# Appendix: Excitation branches and miscibility of a two-component Bose condensate

## 1. Premises and conventions

Two distinguishable species of spinless bosons, $j=1,2$, with masses $m_j$, occupy a periodic box of volume $V$ at zero temperature. The particle numbers $N_j$ are fixed separately, and $n_j=N_j/V>0$. The operators obey

$$[a_{j\mathbf k},a^\dagger_{l\mathbf k'}]=\delta_{jl}\delta_{\mathbf k\mathbf k'},\qquad [a_{j\mathbf k},a_{l\mathbf k'}]=0 .$$

With contact interactions the Hamiltonian is

$$
\begin{aligned}
H={}&\sum_{j,\mathbf k}e_j a^\dagger_{j\mathbf k}a_{j\mathbf k}
+\sum_j\frac{g_{jj}}{2V}\sum_{\mathbf k\mathbf p\mathbf q}a^\dagger_{j,\mathbf k+\mathbf q}a^\dagger_{j,\mathbf p-\mathbf q}a_{j\mathbf p}a_{j\mathbf k}\\
&+\frac{g_{12}}{V}\sum_{\mathbf k\mathbf p\mathbf q}a^\dagger_{1,\mathbf k+\mathbf q}a^\dagger_{2,\mathbf p-\mathbf q}a_{2\mathbf p}a_{1\mathbf k},
\qquad e_j=\frac{\hbar^2k^2}{2m_j}.
\end{aligned}
$$

The couplings follow from the s-wave scattering lengths:

$$g_{jj}=\frac{4\pi\hbar^2a_{jj}}{m_j},\qquad g_{12}=\frac{2\pi\hbar^2a_{12}(m_1+m_2)}{m_1m_2}.$$

Three further premises are used:

1. $g_{11}>0$ and $g_{22}>0$, while $g_{12}$ is real and of either sign.
2. Both species are condensed at $\mathbf k=0$, with condensate numbers $N_{j0}\gg1$, so that $a_{j0}$ and $a_{j0}^\dagger$ may be replaced by $\sqrt{N_{j0}}$.
3. Terms beyond second order in the operators with $\mathbf k\ne0$ are dropped.

A prime on a sum excludes $\mathbf k=0$.

## 2. The quadratic Hamiltonian

**Interaction within a species.** Keeping two operators with nonzero momentum gives

$$\frac{g_{jj}}{2V}\Big[N_{j0}^2+N_{j0}\sum_{\mathbf k}{}'\big(4a^\dagger_{j\mathbf k}a_{j\mathbf k}+a^\dagger_{j\mathbf k}a^\dagger_{j,-\mathbf k}+a_{j\mathbf k}a_{j,-\mathbf k}\big)\Big].$$

Number conservation, $N_{j0}=N_j-\sum'a^\dagger_{j\mathbf k}a_{j\mathbf k}$, gives $N_{j0}^2=N_j^2-2N_j\sum'a^\dagger_{j\mathbf k}a_{j\mathbf k}$ to second order. The coefficient 4 thereby becomes 2. In the terms that are already quadratic, $N_{j0}$ may be replaced by $N_j$.

**Interaction between the species.** The terms that conserve the momentum of each species separately are

$$\frac{g_{12}}{V}\Big[N_{10}N_{20}+N_{10}\sum_{\mathbf k}{}'a^\dagger_{2\mathbf k}a_{2\mathbf k}+N_{20}\sum_{\mathbf k}{}'a^\dagger_{1\mathbf k}a_{1\mathbf k}\Big]=\frac{g_{12}N_1N_2}{V}$$

to second order, by the same number conservation. The remaining terms contain one condensate operator of each species. They create a pair, destroy a pair, or transfer momentum between the species, and these four contributions factorise.

The result is

$$
\begin{aligned}
H={}&E_0+\sum_{\mathbf k}{}'\Big\{\sum_j\Big[(e_j+g_{jj}n_j)a^\dagger_{j\mathbf k}a_{j\mathbf k}+\tfrac12g_{jj}n_j\big(a^\dagger_{j\mathbf k}a^\dagger_{j,-\mathbf k}+a_{j\mathbf k}a_{j,-\mathbf k}\big)\Big]\\
&+g_{12}\sqrt{n_1n_2}\,\big(a^\dagger_{1\mathbf k}+a_{1,-\mathbf k}\big)\big(a_{2\mathbf k}+a^\dagger_{2,-\mathbf k}\big)\Big\},
\end{aligned}
$$

where $E_0$ is a number and drops out of every commutator.

## 3. Equations of motion

Define

$$X_{j\mathbf k}=a_{j\mathbf k}+a^\dagger_{j,-\mathbf k},\qquad Y_{j\mathbf k}=a_{j\mathbf k}-a^\dagger_{j,-\mathbf k}.$$

To first order, the Fourier component of the density of species $j$ is $\sqrt{N_j}\,X_{j\mathbf k}$, because one of the two operators in the density must then belong to the condensate.

The Heisenberg equation $i\hbar\dot a=[a,H]$ gives

$$i\hbar\dot a_{j\mathbf k}=e_ja_{j\mathbf k}+\sum_l g_{jl}\sqrt{n_jn_l}\,X_{l\mathbf k},$$

with $g_{21}=g_{12}$. Taking the adjoint at $-\mathbf k$ and using $X^\dagger_{l,-\mathbf k}=X_{l\mathbf k}$,

$$i\hbar\dot a^\dagger_{j,-\mathbf k}=-e_ja^\dagger_{j,-\mathbf k}-\sum_l g_{jl}\sqrt{n_jn_l}\,X_{l\mathbf k}.$$

The sum and difference of these equations are

$$i\hbar\dot X_{j\mathbf k}=e_jY_{j\mathbf k},\qquad
i\hbar\dot Y_{j\mathbf k}=e_jX_{j\mathbf k}+2\sum_l g_{jl}\sqrt{n_jn_l}\,X_{l\mathbf k}.$$

Differentiating the first and inserting the second eliminates $Y$:

$$-\hbar^2\ddot X_{j\mathbf k}=e_j^2X_{j\mathbf k}+2e_j\sum_l g_{jl}\sqrt{n_jn_l}\,X_{l\mathbf k}.$$

Set $X_{j\mathbf k}=\sqrt{e_j}\,x_{j\mathbf k}$, which is possible because $e_j>0$ for $k\ne0$. Then $-\hbar^2\ddot x=Mx$, where

$$M=\begin{pmatrix}E_1^2&C\\ C&E_2^2\end{pmatrix},\qquad
E_j^2=e_j(e_j+2g_{jj}n_j),\qquad
C=2g_{12}\sqrt{n_1n_2e_1e_2}.$$

## 4. The two branches

The eigenvalues $\lambda=E^2$ of $M$ satisfy

$$(E_1^2-\lambda)(E_2^2-\lambda)-4g_{12}^2n_1n_2e_1e_2=0.$$

Solving this quadratic equation gives

$$\boxed{E_\pm^2=\frac{E_1^2+E_2^2}{2}\pm\frac12\sqrt{(E_1^2-E_2^2)^2+16g_{12}^2n_1n_2e_1e_2}}$$

The radicand is nonnegative, so both values of $E^2$ are real. An instability therefore appears as a negative $E_-^2$.

It remains to show that positive roots are excitation energies. Let $c_{\nu j}$ be real orthonormal eigenvectors of $M$, with $\nu=\pm$ and $E_\nu>0$. Define

$$\beta_{\nu\mathbf k}=\frac12\sum_jc_{\nu j}\left[\sqrt{\frac{E_\nu}{e_j}}\,X_{j\mathbf k}+\sqrt{\frac{e_j}{E_\nu}}\,Y_{j\mathbf k}\right].$$

The original commutators imply

$$[X_{j\mathbf k},Y^\dagger_{l\mathbf k'}]=[Y_{j\mathbf k},X^\dagger_{l\mathbf k'}]=2\delta_{jl}\delta_{\mathbf k\mathbf k'},\qquad
[X_{j\mathbf k},X^\dagger_{l\mathbf k'}]=[Y_{j\mathbf k},Y^\dagger_{l\mathbf k'}]=0.$$

Orthonormality of the $c_{\nu j}$ then yields $[\beta_{\nu\mathbf k},\beta^\dagger_{\mu\mathbf k'}]=\delta_{\nu\mu}\delta_{\mathbf k\mathbf k'}$. In $[\beta_{\nu\mathbf k},\beta_{\mu\mathbf k'}]$ the two contributions cancel for $\nu=\mu$, and orthogonality removes them for $\nu\ne\mu$. The $\beta$ operators are therefore bosonic.

Under the equations of motion, the $X$ part of $\beta_{\nu\mathbf k}$ evolves into $E_\nu$ times its $Y$ part. The eigenvalue equation for $M$ turns the $Y$ part into $E_\nu$ times the $X$ part. Hence $[\beta_{\nu\mathbf k},H]=E_\nu\beta_{\nu\mathbf k}$, and each quantum created by $\beta^\dagger_{\nu\mathbf k}$ adds the energy $E_\nu$.

## 5. Stability of the lower branch

The product of the eigenvalues is the determinant of $M$:

$$E_+^2E_-^2=e_1e_2\big[(e_1+2g_{11}n_1)(e_2+2g_{22}n_2)-4g_{12}^2n_1n_2\big].$$

Since $E_+^2\ge\max(E_1^2,E_2^2)>0$, the sign of $E_-^2$ is the sign of the bracket. Expanded, the bracket is

$$e_1e_2+2(g_{22}n_2e_1+g_{11}n_1e_2)+4n_1n_2(g_{11}g_{22}-g_{12}^2).$$

The first two terms are positive for $k\ne0$, increase with $k$, and vanish as $k\to0$. Three cases follow.

**Case $g_{12}^2<g_{11}g_{22}$.** The lower branch is real for every $k\ne0$. At small $k$, $E_\pm=\hbar kc_\pm$ with

$$c_\pm^2=\frac{c_1^2+c_2^2}{2}\pm\frac12\sqrt{(c_1^2-c_2^2)^2+\frac{4g_{12}^2n_1n_2}{m_1m_2}},\qquad c_j^2=\frac{g_{jj}n_j}{m_j},$$

and both sound speeds are positive.

**Case $g_{12}^2=g_{11}g_{22}$.** The lower branch is still real, but $c_-=0$. Dividing the leading term of the determinant by the leading term of $E_+^2$ gives

$$E_-^2\simeq e_1e_2\,\frac{g_{22}n_2e_1+g_{11}n_1e_2}{g_{11}n_1e_1+g_{22}n_2e_2},$$

so $E_-$ is proportional to $k^2$.

**Case $g_{12}^2>g_{11}g_{22}$.** The bracket is negative for $0<k<k_c$. With $\sigma=\hbar^2k_c^2/2$, its zero satisfies

$$\sigma^2+2\sigma(m_1g_{11}n_1+m_2g_{22}n_2)-4m_1m_2n_1n_2(g_{12}^2-g_{11}g_{22})=0.$$

The positive root, expressed through the scattering lengths, is

$$k_c^2=8\pi\left[\sqrt{(a_{11}n_1-a_{22}n_2)^2+\frac{(m_1+m_2)^2}{m_1m_2}a_{12}^2n_1n_2}-a_{11}n_1-a_{22}n_2\right].$$

For $0<k<k_c$ the equation $-\hbar^2\ddot x=E_-^2x$ has a solution growing as $e^{\Gamma t}$, with $\Gamma=\sqrt{-E_-^2}/\hbar$. Thus the lower branch is real at arbitrarily small nonzero $k$ if and only if $g_{12}^2\le g_{11}g_{22}$. The strict inequality is the condition for a positive lower sound speed.

The eigenvector identifies the motion. Its first row gives $x_2/x_1=-(E_1^2-E_-^2)/C$. For $C\ne0$, the factors $E_1^2-E_-^2$ and $E_2^2-E_-^2$ have a positive product $C^2$ and a positive sum, so both are positive. The two densities in the lower branch therefore vary with opposite signs for $g_{12}>0$ and with equal signs for $g_{12}<0$.

## 6. Phase separation and collapse

The sign of $E_-^2$ does not distinguish the two signs of $g_{12}$. The mean-field energy does. For condensate fields $\psi_j$ with $|\psi_j|^2=n_j(\mathbf r)$ it is

$$\mathcal E=\int d^3r\left[\sum_j\frac{\hbar^2}{2m_j}|\nabla\psi_j|^2+u(n_1,n_2)\right],\quad
u=\tfrac12g_{11}n_1^2+\tfrac12g_{22}n_2^2+g_{12}n_1n_2.$$

Below, $\bar n_j=N_j/V$ denotes the mean density.

**Miscible mixture: $g_{12}^2\le g_{11}g_{22}$.** The quadratic form $u$ is positive semidefinite and hence convex. Jensen's inequality gives $\int u\,d^3r\ge Vu(\bar n_1,\bar n_2)$. The uniform mixture attains this bound with zero gradient energy, so it minimises $\mathcal E$.

**Phase separation: $g_{12}>\sqrt{g_{11}g_{22}}$.** Because densities are nonnegative,

$$u\ge\tfrac12\big(\sqrt{g_{11}}\,n_1+\sqrt{g_{22}}\,n_2\big)^2.$$

The right side is convex, so Jensen's inequality bounds the energy per volume from below by

$$u_{\rm sep}=\tfrac12\big(\sqrt{g_{11}}\,\bar n_1+\sqrt{g_{22}}\,\bar n_2\big)^2.$$

Separated species reach this bound in bulk. If species 1 fills a fraction $y$ of the box and species 2 the rest, the energy per volume is

$$\frac{g_{11}\bar n_1^2}{2y}+\frac{g_{22}\bar n_2^2}{2(1-y)}.$$

It is stationary when $\sqrt{g_{11}}\,\bar n_1/y=\sqrt{g_{22}}\,\bar n_2/(1-y)$, which is equality of the pressures. Its second derivative is positive, and its minimum is $u_{\rm sep}$. Boundary layers of fixed thickness cost an energy proportional to their area, which vanishes per volume as $V\to\infty$ at fixed shape. The uniform mixture lies higher by

$$u(\bar n_1,\bar n_2)-u_{\rm sep}=\bar n_1\bar n_2\big(g_{12}-\sqrt{g_{11}g_{22}}\big)>0.$$

**Mean-field collapse: $g_{12}<-\sqrt{g_{11}g_{22}}$.** Place $M_j\le N_j$ particles of each species in a common profile $n_j=M_jL^{-3}f(\mathbf r/L)$. Here $f\ge0$ has unit integral, $\sqrt f$ is smooth, and $f$ vanishes outside a ball. Choose $M_1\sqrt{g_{11}}=M_2\sqrt{g_{22}}$, and keep the remaining particles in a fixed profile outside a fixed larger ball. The energy of the compressed part is

$$\frac{K}{L^2}+\frac{M_1M_2}{L^3}\big(\sqrt{g_{11}g_{22}}+g_{12}\big)\int f^2(\mathbf s)\,d^3s,$$

where $K>0$ is independent of $L$. The second term is negative and dominates as $L\to0$. The mean-field energy therefore has no lower bound.

In terms of scattering lengths, the coupling ratio is

$$\frac{g_{12}^2}{g_{11}g_{22}}=\frac{(m_1+m_2)^2}{4m_1m_2}\,\frac{a_{12}^2}{a_{11}a_{22}}.$$

The densities cancel from the miscibility condition, while they remain in $k_c$ and $\Gamma$.

## 7. Numerical illustration: a model $^{87}$Rb–$^{133}$Cs mixture

Let species 1 represent $^{87}$Rb, with mass 87 amu, and species 2 represent $^{133}$Cs, with mass 133 amu. The scattering lengths are assumed model parameters: $a_{11}=$ 5 nm, $a_{22}=$ 15 nm and $a_{12}=$ 30 nm. The initially uniform densities are $n_1=$ 4 × 10¹³ cm$^{-3}$ and $n_2=$ 2 × 10¹³ cm$^{-3}$.

The coupling ratio is $g_{12}^2/(g_{11}g_{22})=$ 12.5. The interspecies length at which this ratio equals one is

$$a_{12}^*=\frac{2\sqrt{m_1m_2a_{11}a_{22}}}{m_1+m_2},$$

which gives 8.47 nm. The assumed positive $a_{12}$ exceeds it, so the model mixture is immiscible. Complete separation lowers the bulk mean-field energy per atom, divided by $k_{\rm B}$, by 1.66 × 10⁻⁸ K.

The boundary of the unstable band is at the wavelength $2\pi/k_c=$ 1126 nm. Since the smallest nonzero wave number in a cubic periodic box is $2\pi$ divided by its edge, the uniform mixture has a growing mode when the edge exceeds this wavelength.

Minimising $E_-^2$ numerically over $0<k<k_c$ gives the fastest growth at the wavelength 1606 nm. The corresponding amplitude growth time is $1/\Gamma=$ 2.21 × 10⁻⁴ s. Because $g_{12}>0$, the two densities in this mode grow with opposite signs, and the model mixture begins to separate into regions richer in one species and poorer in the other.

The squared energy $E_-^2$ of the lower branch, in units of $(g_{11}n_1)^2$, is plotted against the wave number for $a_{12}=$ 30 nm and for two smaller values, 25 nm and 20 nm, with the masses, the densities, $a_{11}=$ 5 nm and $a_{22}=$ 15 nm held fixed. Each curve is negative between $k=0$ and its own $k_c$, and its minimum marks the fastest growth. As $a_{12}$ decreases, the unstable band narrows and the minimum becomes shallower.

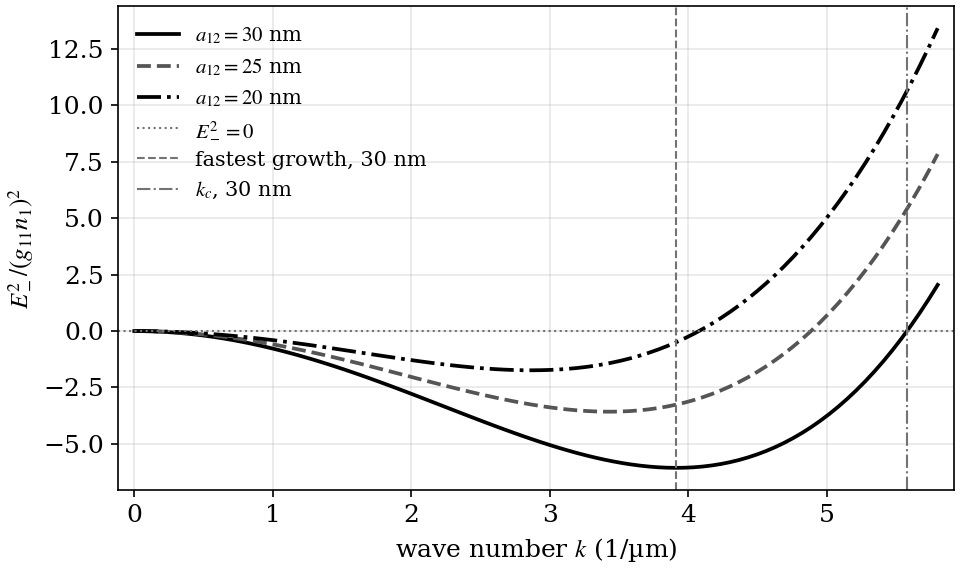

